# Notes on a clamped quaternary alloy

Ga$_x$In$_{1-x}$As$_y$P$_{1-y}$ at its central composition: random-mixing model, rough inputs. The coherent film is matched to the central alloy, and only layers stacked along [001] are considered. Composition shifts are $s=x-\tfrac12$ and $t=y-\tfrac12$. The exchange energy $D=\pm0.100$ eV per cation–anion pair enters as $Dst$; negative $D$ favours GaAs and InP.

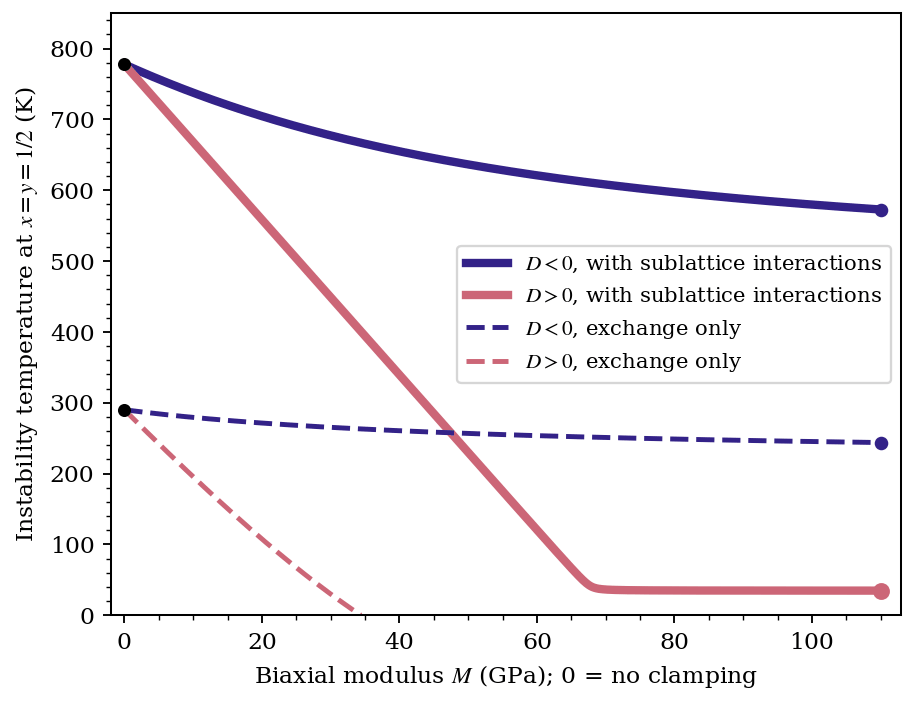

**1. Black points, left edge.** Each point serves both colours. Without clamping, reversing the sign of $D$ only swaps $t$ for $-t$: the soft direction changes, its temperature does not.

**2. Dashed curves, just right of their shared point.** Strain makes the sign matter. Clamping penalises only changes in lattice constant, which vary as $-0.0415s+0.0195t$ (nm). The soft direction starts as $s=t$ for blue and $s=-t$ for salmon, so the initial slopes differ by $(0.061/0.022)^2\approx7.7$.

**3. Foot of the dashed salmon curve.** One direction costs no strain: $s/t=0.0195/0.0415\approx0.47$. Exchange contributes a curvature of $0.77D$ along it. For positive $D$ that is $+0.077$ eV, so the strain-free direction offers no instability, and the curve runs into the temperature axis's zero.

**4. Solid salmon curve, the long descent.** Between 20 and 60 GPa it drops from about 560 to 120 K, or 11 K/GPa. That is the full elastic penalty: 3.78 meV/GPa along the lattice-constant gradient, divided by $4k=0.345$ meV/K. The sublattice interactions have turned the soft direction almost exactly onto this gradient. Clamping therefore raises its curvature with hardly any rotation, and the line stays straight.

**5. The corner and the shelf.** Here the soft direction switches to the strain-free one, in a narrowly avoided crossing of two eigenvalues. Sublattice interactions add $-0.089$ eV along the strain-free direction, leaving $-0.089+0.077=-0.012$ eV. Divide by $4k$ and compare with the height of the shelf. More stiffness cannot lower it further, but such a small difference between rough inputs establishes strong suppression, not a dependable transition temperature.

**6. Solid blue curve, right-hand end.** With negative $D$, the same two contributions add: $-0.089-0.077=-0.166$ eV, which puts the infinite-stiffness limit near 480 K. The end point, at the modulus estimated for the alloy, is still well above that. Blue has no corner because its soft direction rotates gradually towards the strain-free line. The shelf and this slow bend are two approaches to the same constraint: clamping removes one compositional freedom, and the curvature along the other sets the floor.